\section*{Combined surface and grain-boundary resistivity of a narrow line}

\subsection*{Statement}

A straight line of rectangular cross-section, width $w$ and height $h$, carries current along $x$. Its bulk resistivity is $\rho_0$ and its bulk mean free path is $\lambda$. The side walls have specularity $p$, with $0\le p\le 1$. Grain boundaries normal to the current have mean spacing $D$ and reflection parameter $R$, with $0\le R<1$. Define
\begin{equation}
\alpha=\frac{\lambda}{D}\,\frac{R}{1-R}.
\label{alpha}
\end{equation}
To first order in the three ratios $\alpha$, $\lambda/w$ and $\lambda/h$, the resistivity is
\begin{equation}
\rho=\rho_0+\rho_0\lambda\left\{\frac38(1-p)\left(\frac1w+\frac1h\right)+\frac32\,\frac{R}{D(1-R)}\right\}.
\label{main}
\end{equation}
At fixed $w$, $h$ and $D$, the size-induced increment $\rho-\rho_0$ therefore depends on the metal through $\rho_0\lambda$, $p$ and $R$ only.

The proof also bounds the remainder. Write
\begin{equation}
F=\frac38(1-p)\lambda\left(\frac1w+\frac1h\right)+\frac32\alpha .
\label{F}
\end{equation}
Then the conductivity $\sigma=1/\rho$ obeys, with $\sigma_0=1/\rho_0$,
\begin{equation}
1-F\;\le\;\frac{\sigma}{\sigma_0}\;\le\;1-F+\Delta ,
\label{bracket}
\end{equation}
where $\Delta$ collects terms of second order:
\begin{equation}
\begin{aligned}
\Delta={}&3\alpha^2+\frac4\pi\,\alpha(1-p)\lambda\left(\frac1w+\frac1h\right)\\
&+\frac25(1-p)\lambda^2\left(\frac1{w^2}+\frac1{h^2}\right)+\frac{4}{5\pi}(1-p)^2\frac{\lambda^2}{wh}.
\end{aligned}
\label{Delta}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The whole section $w\times h$ is metal. The line is long and uniform along $x$ on the scale of many grains, and the field $E$ along $x$ is uniform over the section.
\item The electrons have charge $-e$, an isotropic parabolic band, and a sharp Fermi surface of radius $k_F$ with speed $v_F$. Transport follows the stationary linearised Boltzmann equation.
\item Bulk scattering relaxes the distribution with one time $\tau$, and $\lambda=v_F\tau$.
\item A side wall reflects specularly with probability $p$, independent of angle. The remaining electrons leave the wall with no memory of the drift.
\item The direction of motion is the unit vector $\mathbf u=(u_x,u_y,u_z)$, and $\mu=u_x$. Grain boundaries enter through the Mayadas--Shatzkes relaxation rate, which is added to the bulk rate:
\begin{equation}
\frac1{\tau^*}=\frac1\tau\left(1+\frac{\alpha}{|\mu|}\right).
\label{rate}
\end{equation}
Equations \eqref{alpha} and \eqref{rate} together define the parameter $R$.
\end{enumerate}

The direction-dependent free path is $\lambda^*=v_F\tau^*=q\lambda$, with
\begin{equation}
q=\frac{|\mu|}{|\mu|+\alpha},\qquad 0\le q\le 1 .
\label{q}
\end{equation}

\subsection*{Step 1: the transport equation}

Let $f_0$ be the equilibrium distribution, $\varepsilon$ the electron energy and $g$ the deviation from $f_0$. To first order in $E$,
\begin{equation}
\mathbf v\cdot\nabla g+eEv_x\left(-\frac{\partial f_0}{\partial\varepsilon}\right)=-\frac{g}{\tau^*}.
\end{equation}
Without walls the solution is $g=-eEv_x\tau^*(-\partial f_0/\partial\varepsilon)$. With walls, multiply this solution by a factor $\varphi(y,z,\mathbf u)$. Substitution and division by the common factor give
\begin{equation}
\lambda^*\,\mathbf u\cdot\nabla\varphi=1-\varphi .
\label{phi}
\end{equation}
A specular reflection at a side wall reverses $u_y$ or $u_z$ and leaves $\mu$ unchanged, so $v_x$ and $\tau^*$ are unchanged as well. The diffusely scattered electrons contribute nothing to $g$. The wall condition is therefore
\begin{equation}
\varphi_{\rm out}=p\,\varphi_{\rm in}.
\label{wall}
\end{equation}

The current density is $-e$ times the sum of $v_xg$ over all electron states per unit volume, both spins included. On a sharp spherical Fermi surface this sum becomes an angular integral with weight $v_x^2\tau^*\varphi$. Let a bar denote the average over the cross-section, and define the angular average
\begin{equation}
\langle A\rangle=\frac{3}{4\pi}\int d\Omega\;\mu^2A,\qquad \langle1\rangle=1 .
\end{equation}
In the bulk, $\tau^*=\tau$ and $\varphi=1$. Dividing the line's conductivity by the bulk value gives
\begin{equation}
\frac{\sigma}{\sigma_0}=\langle q\,\bar\varphi\rangle .
\label{sigma}
\end{equation}

\subsection*{Step 2: solution along a trajectory}

Follow an electron backwards from the point considered, through its specular reflections. Let $n(s)$ be the number of wall encounters within path length $s$. The solution is
\begin{equation}
\varphi=\int_0^\infty\frac{ds}{\lambda^*}\,e^{-s/\lambda^*}p^{\,n(s)} ,
\label{path}
\end{equation}
with $p^0=1$ also at $p=0$. To verify it, move forward by a distance $\epsilon$ without meeting a wall. The integral then changes to
\begin{equation}
\varphi'=1-e^{-\epsilon/\lambda^*}+e^{-\epsilon/\lambda^*}\varphi ,
\end{equation}
whose derivative at $\epsilon=0$ is \eqref{phi}. Immediately after a wall, every backward path contains one more encounter than immediately before it, which gives \eqref{wall}.

The solution is the only bounded one. The difference of two solutions equals $p^{n(s)}e^{-s/\lambda^*}$ times its value a distance $s$ back along the path. If the difference is bounded, it vanishes as $s\to\infty$.

\subsection*{Step 3: average over the cross-section}

Unfold the reflections, so that the path becomes a straight line crossing a grid of images of the walls. In the $y$ direction it covers $x=s|u_y|/w$ widths. For a starting coordinate $\xi$, uniform on $[0,1]$ in units of $w$, the number of crossings is $\lfloor\xi+x\rfloor$. Put $m=\lfloor x\rfloor$. The number is $m$ with probability $1-(x-m)$ and $m+1$ with probability $x-m$. The average of $p$ to this power is
\begin{equation}
P(x)=p^{m}\left[1-(1-p)(x-m)\right],\qquad m=\lfloor x\rfloor .
\label{P}
\end{equation}
The same function holds for $z$, with $x$ replaced by $s|u_z|/h$. The starting coordinates $y$ and $z$ are independent over a rectangle, and the encounters with the two pairs of walls add in the exponent of $p$. The two averages therefore multiply. With $t=s/\lambda^*$,
\begin{equation}
\begin{aligned}
\bar\varphi&=\int_0^\infty dt\,e^{-t}P(Xt)\,P(Yt),\\
X&=\frac{q\lambda|u_y|}{w},\qquad Y=\frac{q\lambda|u_z|}{h}.
\end{aligned}
\label{full}
\end{equation}
Equations \eqref{sigma} and \eqref{full} give the conductivity under the premises, before any expansion.

\subsection*{Step 4: bounds on the wall factor}

The function $P$ is continuous, starts at $P(0)=1$, and has slope $-(1-p)p^m$ on the interval from $m$ to $m+1$. No slope is steeper than $-(1-p)$, so
\begin{equation}
P(x)\ge1-(1-p)x .
\end{equation}
For $x\le1$ this is an equality. For $x>1$ we have $P\le1$ and $x^2>x$. In both ranges,
\begin{equation}
P(x)\le1-(1-p)x+(1-p)x^2 .
\end{equation}
For the product use the identity
\begin{equation}
P_1P_2=P_1+P_2-1+(1-P_1)(1-P_2).
\end{equation}
Its last term is non-negative and, by the lower bound on $P$, at most $(1-p)^2$ times the product of the two arguments. Insert these bounds in \eqref{full} and use $\int_0^\infty te^{-t}dt=1$ and $\int_0^\infty t^2e^{-t}dt=2$. The result is
\begin{equation}
\bar\varphi\ge1-(1-p)(X+Y),
\label{low}
\end{equation}
\begin{equation}
\bar\varphi\le1-(1-p)(X+Y)+2(1-p)(X^2+Y^2)+2(1-p)^2XY .
\label{high}
\end{equation}

\subsection*{Step 5: angular averages}

Take $x$ as the polar axis, so that $u_y=\sqrt{1-\mu^2}\cos\phi$ and $u_z=\sqrt{1-\mu^2}\sin\phi$. The eight octants contribute equally to averages of absolute values, hence
\begin{equation}
\langle A\rangle=\frac6\pi\int_0^1d\mu\int_0^{\pi/2}d\phi\;\mu^2A .
\label{octant}
\end{equation}
The surface coefficient follows from
\begin{equation}
\langle|u_y|\rangle=\frac6\pi\int_0^1\mu^2\sqrt{1-\mu^2}\,d\mu\int_0^{\pi/2}\cos\phi\,d\phi
=\frac6\pi\cdot\frac{\pi}{16}\cdot1=\frac38 ,
\end{equation}
and $\langle|u_z|\rangle$ has the same value by symmetry. The grain-boundary coefficient follows from
\begin{equation}
\left\langle\frac1{|\mu|}\right\rangle=3\int_0^1\mu\,d\mu=\frac32 .
\end{equation}
The remainder needs four further averages:
\begin{equation}
\begin{aligned}
\left\langle\frac1{\mu^2}\right\rangle&=3, &
\left\langle\frac{|u_y|}{|\mu|}\right\rangle&=\frac2\pi,\\
\langle u_y^2\rangle&=\frac15, &
\langle|u_yu_z|\rangle&=\frac{2}{5\pi}.
\end{aligned}
\label{moments}
\end{equation}
They follow from \eqref{octant} with $\int_0^1\mu\sqrt{1-\mu^2}\,d\mu=1/3$ and $\int_0^1\mu^2(1-\mu^2)\,d\mu=2/15$. The second and third also hold with $u_z$ in place of $u_y$.

\subsection*{Step 6: assembly}

Put $r=\alpha/|\mu|$, so that $q=1/(1+r)$. Then
\begin{equation}
1-r\le q\le1-r+r^2,\qquad 1-2r\le q^2\le1 .
\label{qb}
\end{equation}
The first pair follows from $q=1-r+r^2/(1+r)$. The lower bound on $q^2$ follows because $(1+r)^{-2}$ is convex and $1-2r$ is its tangent at $r=0$.

\emph{Lower bound.} Multiply \eqref{low} by $q$ and average. The first term gives $\langle q\rangle\ge1-\tfrac32\alpha$. The second contains $q^2\le1$, so its magnitude is at most
\begin{equation}
(1-p)\lambda\left(\frac{\langle|u_y|\rangle}{w}+\frac{\langle|u_z|\rangle}{h}\right)
=\frac38(1-p)\lambda\left(\frac1w+\frac1h\right).
\end{equation}
Together they give $\sigma/\sigma_0\ge1-F$.

\emph{Upper bound.} Multiply \eqref{high} by $q$ and average. The first term gives $\langle q\rangle\le1-\tfrac32\alpha+3\alpha^2$. In the linear wall term use $q^2\ge1-2\alpha/|\mu|$. This restores the surface part of $F$ and adds at most $(4/\pi)\alpha(1-p)\lambda(1/w+1/h)$. In the quadratic wall terms use $q^3\le1$ and the last two averages in \eqref{moments}. The sum of all additions is $\Delta$ in \eqref{Delta}, and \eqref{bracket} is proved.

Now scale $\alpha$, $\lambda/w$ and $\lambda/h$ by a common factor that tends to zero. $F$ is linear in this factor and $\Delta$ is quadratic. Therefore $\sigma/\sigma_0=1-F$ to first order, and its reciprocal is
\begin{equation}
\frac{\rho}{\rho_0}=1+F .
\end{equation}
Multiplication by $\rho_0$ and use of \eqref{alpha} give \eqref{main}. The two mechanisms add because their product first appears in second order.

\subsection*{Step 7: how the metal enters}

Let $N_F=mk_F/(\pi^2\hbar^2)$ be the density of states per volume, both spins included, with $m=\hbar k_F/v_F$. The bulk conductivity is $\sigma_0=e^2N_Fv_F^2\tau/3$, so
\begin{equation}
\rho_0\lambda=\frac{3}{e^2N_Fv_F}=\frac{3\pi^2\hbar}{e^2k_F^2}.
\label{product}
\end{equation}
The relaxation time cancels. If $k_F$, $p$, $R$ and the dimensions stay fixed while $\tau$ changes with temperature, the first term of \eqref{main} changes and the increment does not.

\subsection*{Meaning of $R$ for weak reflection}

Consider instead randomly placed boundary planes, normal to $x$, that reflect specularly with an angle-independent probability $R\ll1$. Treat successive encounters as uncorrelated. An electron meets planes at the rate $v_F|\mu|/D$, and a reflection changes $\mu$ to $-\mu$. The deviation $g$ is odd in $\mu$, so the collision term is
\begin{equation}
-\frac{Rv_F|\mu|}{D}\left[g(\mu)-g(-\mu)\right]=-\frac{2Rv_F|\mu|}{D}\,g(\mu).
\end{equation}
Relative to $1/\tau$, the added rate is $2R\lambda|\mu|/D$. Its first-order contribution to $\rho/\rho_0$ is
\begin{equation}
\frac{2R\lambda}{D}\langle|\mu|\rangle=\frac{2R\lambda}{D}\cdot3\int_0^1\mu^3d\mu=\frac32\,\frac{R\lambda}{D}.
\end{equation}
This equals the grain-boundary term of \eqref{main} to first order in $R$. In that limit, $R$ may be read as the reflection probability of one boundary in this second model.

\subsection*{Numerical illustration}

Take a model damascene metal line with $w=$ 60 nm, $h=$ 120 nm and $D=$ 60 nm. The assumed parameters are $\rho_0=$ 20 n$\Omega\,$m, $\lambda=$ 40 nm, $p=$ 0 (diffuse walls) and $R=$ 0.1. The results belong to this model.

The product $\rho_0\lambda$ is 800 $\Omega\,$nm$^2$, and \eqref{alpha} gives $\alpha=$ 0.0741. The terms of \eqref{main} are:

\begin{center}
\begin{tabular}{lc}
Contribution & Value (n$\Omega\,$m)\\ \hline
Bulk, $\rho_0$ & 20\\
Side walls & 7.50\\
Grain boundaries & 2.22\\ \hline
First-order total, $\rho$ & 29.7
\end{tabular}
\end{center}

A length of 1000 nm then has the resistance $\rho L/(wh)=$ 4.13 $\Omega$.

The terms beyond first order can be evaluated for the same line. For $p=0$, $P(x)$ equals $1-x$ up to $x=1$ and vanishes beyond. The integral in \eqref{full} then ends at $t=1/M$, where $M$ is the larger of $X$ and $Y$, and elementary integration gives
\begin{equation}
\bar\varphi=1-X-Y+2XY+e^{-1/M}\left(|X-Y|-2XY\right).
\end{equation}
Averaging $q\bar\varphi$ numerically over angles with \eqref{octant} gives $\sigma/\sigma_0=$ 0.649, that is, $\rho=$ 30.8 n$\Omega\,$m. The ratio of the first-order resistivity to this value is 0.965.

The mean free path $\lambda$ is varied in the plot of $\sigma/\sigma_0$, with $w=$ 60 nm, $h=$ 120 nm, $D=$ 60 nm, $p=$ 0 and $R=$ 0.1 held fixed. The two bounds of \eqref{bracket} close up as $\lambda$ tends to zero, and the conductivity from the first-order resistivity, $1/(1+F)$, runs between them. The point is the full angular average at $\lambda=$ 40 nm, which lies between the bounds and slightly below the first-order curve.

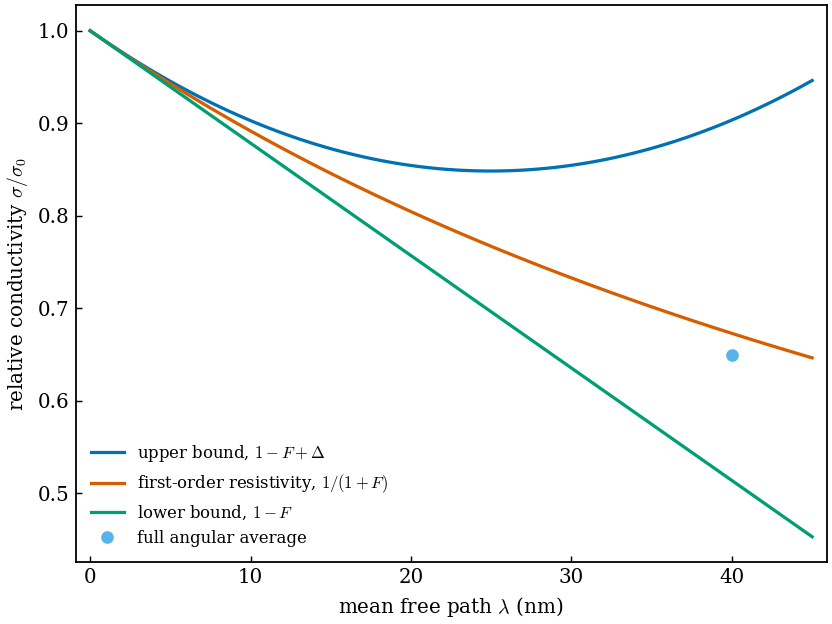

